\section{Percolation exponent of nearest-neighbour hopping}

\subsection{Network and statement of the result}

Consider gallium acceptors in germanium at a density $N=$ 2 × 10¹⁵ cm$^{-3}$, at temperatures where holes move by hopping between acceptors. The model replaces the acceptor envelope by an isotropic 1s function with one averaged decay length $a$,
\begin{equation}
F(\mathbf r)=\frac{1}{\sqrt{\pi a^{3}}}\,e^{-r/a}.
\end{equation}
Here $a$ is the decay length of the amplitude, so the density $F^2$ decays as $e^{-2r/a}$. The acceptor positions are independent and uniformly distributed (a Poisson process).

The overlap of two such functions whose centres are a distance $r$ apart follows in prolate spheroidal coordinates $u,v$. With $d=r/a$,
\begin{equation}
S=\frac{d^{3}}{4}\int_{1}^{\infty}\!du\int_{-1}^{1}\!dv\,(u^{2}-v^{2})e^{-du}
=e^{-d}\left(1+d+\frac{d^{2}}{3}\right).
\end{equation}
The transfer amplitude is taken proportional to $S$ and the hopping rate to $S^2$. Since $-\ln S^{2}/d\to 2$ as $d\to\infty$, the leading exponential dependence of the rate is $e^{-2r/a}$. The network retains this factor and assigns to each pair $i,j$ the resistance
\begin{equation}
R_{ij}=R_0\,e^{2r_{ij}/a}\,e^{\varepsilon_3/k_BT},
\end{equation}
with $R_0$ independent of $r_{ij}$, $N$ and $a$, and with one activation energy $\varepsilon_3$ for all pairs. A common factor in all resistances multiplies the resistivity by the same factor. Hence
\begin{equation}
\rho(T)=\rho_3\,e^{\varepsilon_3/k_BT},
\end{equation}
where $\rho_3$ is the resistivity of the network with conductances
\begin{equation}
g_{ij}=\frac{1}{R_0}\,e^{-2r_{ij}/a}.
\end{equation}

Measure all lengths in units of $N^{-1/3}$ and set $\rho_0=R_0N^{-1/3}$. The ratio $\rho_3/\rho_0$ then depends on the single parameter $N^{1/3}a$. The result to be derived is
\begin{equation}
\ln\frac{\rho_3}{\rho_0}\simeq\frac{2r_c}{a}=\frac{1.73}{N^{1/3}a},
\qquad r_c=0.864\,N^{-1/3},
\qquad N^{1/3}a\ll1 .
\end{equation}
The sign $\simeq$ means that the ratio of the two sides tends to 1 as $N^{1/3}a\to0$. The exponential therefore gives the leading dependence of $\rho_3$; factors whose logarithm grows more slowly than $1/(N^{1/3}a)$ are left open.

The length $r_c$ is the percolation threshold. Join all pairs with $r_{ij}\le r$. For $r<r_c$ every cluster of joined sites is finite, and for $r>r_c$ there is an infinite cluster, in each case with probability 1.

\subsection{First derivation: bond counting and bounds on the bulk conductivity}

\paragraph{The threshold length.}
Call a pair with $r_{ij}\le r$ a bond. The mean number of bonds that meet at a site is the mean number of other acceptors within the distance $r$,
\begin{equation}
B(r)=\int_0^{r}4\pi N s^{2}\,ds=\frac{4\pi}{3}Nr^{3}.
\end{equation}
In this convention a bond is counted at both of its ends. The numerical input is the continuum percolation criterion $B(r_c)=B_c$ with $B_c=2.7$. Solving for the length gives
\begin{equation}
r_c=\left(\frac{3B_c}{4\pi N}\right)^{1/3}=0.864\,N^{-1/3}.
\end{equation}

It remains to show that $r_c$ fixes the exponent of the resistivity. Let $\sigma=1/\rho_3$, keep $N$ fixed, choose $0<\delta<1$, and define
\begin{equation}
r_1=(1-\delta)r_c,\qquad r_2=(1+\delta)r_c .
\end{equation}

\paragraph{Lower bound on the conductivity.}
By Rayleigh's monotonicity law, a network does not conduct better when resistors are removed or increased. Remove every resistor with $r_{ij}>r_2$, and raise every remaining one to $R_0e^{2r_2/a}$. Since $r_2>r_c$, the remaining network contains an infinite cluster of equal resistors. Above the threshold such a cluster has a positive conductivity, by the theorem on supercritical percolation networks. Therefore
\begin{equation}
\sigma\ge\frac{K(\delta)}{R_0}\,e^{-2r_2/a},\qquad K(\delta)>0 ,
\end{equation}
where $K(\delta)$ depends on the geometry of the cluster but not on $a$.

\paragraph{Upper bound on the conductivity.}
By Dirichlet's principle, the actual site potentials minimise the dissipated power at a given mean field $E$. Any admissible trial potential $\phi_i$ thus gives, per volume $V$ in the limit of large $V$,
\begin{equation}
\sigma E^{2}\le\frac{1}{2V}\sum_{i\ne j}g_{ij}(\phi_i-\phi_j)^2 .
\end{equation}
Join all pairs with $r_{ij}\le r_1$. The resulting clusters are finite. Let $D_i$ be the diameter of the cluster that contains site $i$, and let $X_i$ be the smallest coordinate along the field in that cluster. Choose $\phi_i=-EX_i$. This potential is constant on each cluster, so the pairs inside a cluster contribute nothing, and every contributing pair has $r_{ij}>r_1$. For these pairs
\begin{equation}
|X_i-X_j|\le r_{ij}+D_i+D_j .
\end{equation}
With $(x+y+z)^2\le3(x^2+y^2+z^2)$ this yields
\begin{equation}
\sigma\le\frac{3}{2V}\sum_{r_{ij}>r_1}g_{ij}\left(r_{ij}^{2}+D_i^{2}+D_j^{2}\right).
\end{equation}
Fix a length $a_1$ and consider $a\le a_1$. For $r_{ij}>r_1$,
\begin{equation}
g_{ij}=\frac{e^{-2r_1/a}}{R_0}\,e^{-2(r_{ij}-r_1)/a}
\le\frac{e^{-2r_1/a}}{R_0}\,e^{-2(r_{ij}-r_1)/a_1}.
\end{equation}
The last exponential makes the sum over partners converge. Below the threshold the probability of a large cluster diameter decays exponentially, by the theorem on subcritical continuum percolation, so all moments of $D_i$ are finite. By the Cauchy--Schwarz inequality the mean of the whole sum per volume is finite as well. Hence
\begin{equation}
\sigma\le\frac{C(\delta)}{R_0}\,e^{-2r_1/a},
\end{equation}
with a finite $C(\delta)$ that does not depend on $a$.

\paragraph{The exponent.}
Take logarithms of both bounds, multiply by $-a$, and let $a\to0$. The terms $a\ln K$ and $a\ln C$ vanish, and
\begin{equation}
2(1-\delta)r_c\le\liminf_{a\to0}a\ln\frac{\rho_3}{\rho_0}
\le\limsup_{a\to0}a\ln\frac{\rho_3}{\rho_0}\le2(1+\delta)r_c .
\end{equation}
Since $\delta$ can be made as small as desired, the limit exists and equals $2r_c$. Inserting $r_c$ gives
\begin{equation}
\ln\frac{\rho_3}{\rho_0}\simeq2\left(\frac{3B_c}{4\pi}\right)^{1/3}\frac{1}{N^{1/3}a}
=\frac{1.73}{N^{1/3}a}.
\end{equation}

\subsection{Second derivation: spanning trees and overlapping spheres}

\paragraph{Resistance as a ratio of sums over trees.}
Take a cube of side $L$ with a finite number of acceptors. Merge the acceptors in a slab of thickness $N^{-1/3}$ at one face into a node $s$, and those in the slab at the opposite face into a node $t$. Parallel resistors created by the merging are kept as separate edges. Let $G$ be the conductance matrix: its diagonal elements are the sums of the conductances that meet at a node, and its off-diagonal elements are minus the conductances between two nodes. Ground $t$ and inject a current at $s$. Cramer's rule gives the resistance between $s$ and $t$ as
\begin{equation}
R=\frac{\det G^{(s,t)}}{\det G^{(t)}},
\end{equation}
where the superscripts name the rows and columns that are deleted.

By Kirchhoff's matrix-tree theorem, $\det G^{(t)}$ is the sum, over all spanning trees $\mathcal T$, of the product of the conductances in the tree. Likewise, $\det G^{(s,t)}$ is the sum over all spanning forests $\mathcal F$ that consist of two trees, one containing $s$ and the other $t$. For three nodes $s,k,t$ the formula reads
\begin{equation}
R=\frac{g_{sk}+g_{kt}}{g_{st}g_{sk}+g_{st}g_{kt}+g_{sk}g_{kt}} .
\end{equation}
A forest has one edge fewer than a tree. With $\ell$ denoting the total edge length,
\begin{equation}
\frac{R}{R_0}=\frac{\sum_{\mathcal F}e^{-2\ell(\mathcal F)/a}}{\sum_{\mathcal T}e^{-2\ell(\mathcal T)/a}} .
\end{equation}
Both sums have a finite number of terms. As $a\to0$ at fixed positions, the logarithm of each is governed by its shortest member:
\begin{equation}
\lim_{a\to0}\frac a2\ln\frac{R}{R_0}=\min_{\mathcal T}\ell(\mathcal T)-\min_{\mathcal F}\ell(\mathcal F).
\end{equation}

\paragraph{The difference is one hop.}
Let $\mathcal T_0$ be a shortest spanning tree, and let $e$, of length $r_e$, be the longest edge on its path from $s$ to $t$. Removing $e$ leaves a forest that separates $s$ from $t$, so
\begin{equation}
\min_{\mathcal F}\ell(\mathcal F)\le\ell(\mathcal T_0)-r_e .
\end{equation}
Conversely, take any separating forest $\mathcal F$. The path from $s$ to $t$ in $\mathcal T_0$ must pass from one tree of $\mathcal F$ to the other along some edge $f$. Adding $f$ to $\mathcal F$ produces a spanning tree, hence $\ell(\mathcal F)+r_f\ge\ell(\mathcal T_0)$. Because $r_f\le r_e$,
\begin{equation}
\ell(\mathcal F)\ge\ell(\mathcal T_0)-r_e .
\end{equation}
The two inequalities show that the difference of the minima is $r_e$.

This length is the smallest possible longest hop between $s$ and $t$. Indeed, removing $e$ from $\mathcal T_0$ divides the nodes into two sets. Any path from $s$ to $t$ crosses between these sets along some edge $f'$. Replacing $e$ by $f'$ gives another spanning tree, so $r_{f'}\ge r_e$: every path contains a hop at least as long as $r_e$.

A network of four nodes $s,p,q,t$ checks the statement. In a common unit of length, let
\begin{equation}
\begin{aligned}
r_{sp}&=1, & r_{sq}&=1.2, & r_{pq}&=1.6,\\
r_{pt}&=1.3, & r_{qt}&=1.1, & r_{st}&=1.7.
\end{aligned}
\end{equation}
The path through $p$ begins with the shorter hop, but its longest hop exceeds that of the path through $q$. The theorem therefore selects $r_e=r_{sq}$. Evaluating the determinants at $a=0.02$ gives $(a/2)\ln(R/R_0)=1.200$, in agreement with $r_{sq}$.

\paragraph{The threshold from a covered volume.}
Place a sphere of radius $r/2$ around each acceptor. Two spheres touch or overlap when their centres are at most $r$ apart. Thus $r_e$ is the smallest $r$ at which a connected chain of spheres joins the two slabs. By the crossing property of continuum percolation, the probability of such a chain tends to 1 for $r>r_c$ and to 0 for $r<r_c$ as $L\to\infty$. Hence $r_e\to r_c$ in probability.

A given point is uncovered if no acceptor lies in the volume $v=\pi r^{3}/6$ around it. For $M=NV$ independent acceptors in a volume $V$ this probability is
\begin{equation}
\left(1-\frac{Nv}{M}\right)^{M}\longrightarrow e^{-Nv}\qquad(M\to\infty).
\end{equation}
The covered fraction is therefore $\varphi(r)=1-e^{-\pi Nr^{3}/6}$. The numerical input of this route is the critical covered fraction of equal overlapping spheres, $\varphi_c=0.2895$. It gives
\begin{equation}
r_c=\left[-\frac{6\ln(1-\varphi_c)}{\pi N}\right]^{1/3}=0.867\,N^{-1/3}.
\end{equation}

\paragraph{The exponent.}
The resistivity differs from $R$ by a geometrical factor that depends on $L$ but not on $a$. Its logarithm, multiplied by $a$, vanishes as $a\to0$. Taking $a\to0$ first and $L\to\infty$ second gives
\begin{equation}
\ln\frac{\rho_3}{\rho_0}\simeq\frac{2r_c}{a}=\frac{1.73}{N^{1/3}a}.
\end{equation}
The two threshold inputs can be compared directly. Since $B=8Nv$, the covered fraction corresponds to
\begin{equation}
B_c=-8\ln(1-\varphi_c)=2.73,
\end{equation}
and the coefficients of the two routes differ by 0.42 per cent.

\subsection{Values for the germanium model}

For the density stated above and an assumed averaged decay length $a=9$ nm, the mean spacing is $N^{-1/3}=79.4$ nm and the small parameter is $N^{1/3}a=0.113$. With $B_c=2.7$ the critical hop length is $r_c=68.6$ nm, and the leading exponent is $2r_c/a=15.2$. The corresponding exponential factor is 4.14 × 10⁶.

At fixed $a$ the exponent varies as $N^{-1/3}$. Doubling the acceptor density in the model divides the exponential factor by
\begin{equation}
\exp\left[\frac{2r_c}{a}\left(1-2^{-1/3}\right)\right]=23.2.
\end{equation}
At fixed density, the logarithmic derivative of the factor with respect to $a$ is $-2r_c/a=-15.2$. These values rest on the assumed $a$ and belong to the model.

How strongly does the density dependence of the exponential factor respond to the choice of $a$? The factor $e^{2r_c/a}$ is plotted against $N$ for fixed decay lengths of 7, 9 and 11 nm, with $B_c=2.7$. It falls with increasing density on every curve, and the fall is steepest for the smallest $a$.

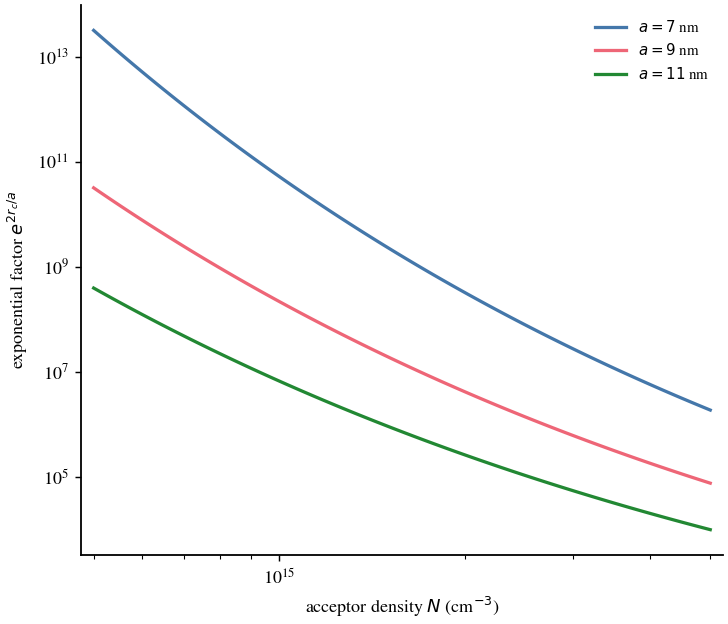

\subsection{What each route assumes}

Both routes assume independent, uniformly distributed acceptors, an isotropic decay length $a$, a constant $R_0$ and a common activation energy $\varepsilon_3$. Both give the leading term for $N^{1/3}a\to0$.

The first route further assumes:
\begin{itemize}
\item the numerical threshold $B_c$ for the mean number of bonds per site;
\item Rayleigh's monotonicity law and Dirichlet's principle for linear resistors;
\item a positive conductivity above the percolation threshold and exponentially rare large clusters below it.
\end{itemize}
It treats the infinite network first and then lets $a\to0$.

The second route further assumes:
\begin{itemize}
\item the numerical threshold $\varphi_c$ for the volume covered by spheres;
\item Kirchhoff's matrix-tree theorem for linear resistors;
\item the crossing property of continuum percolation in large cubes.
\end{itemize}
It lets $a\to0$ in a finite sample and then enlarges the sample. The electrical parts of the two derivations are independent; $B_c$ and $\varphi_c$ are two measures of the same geometrical threshold.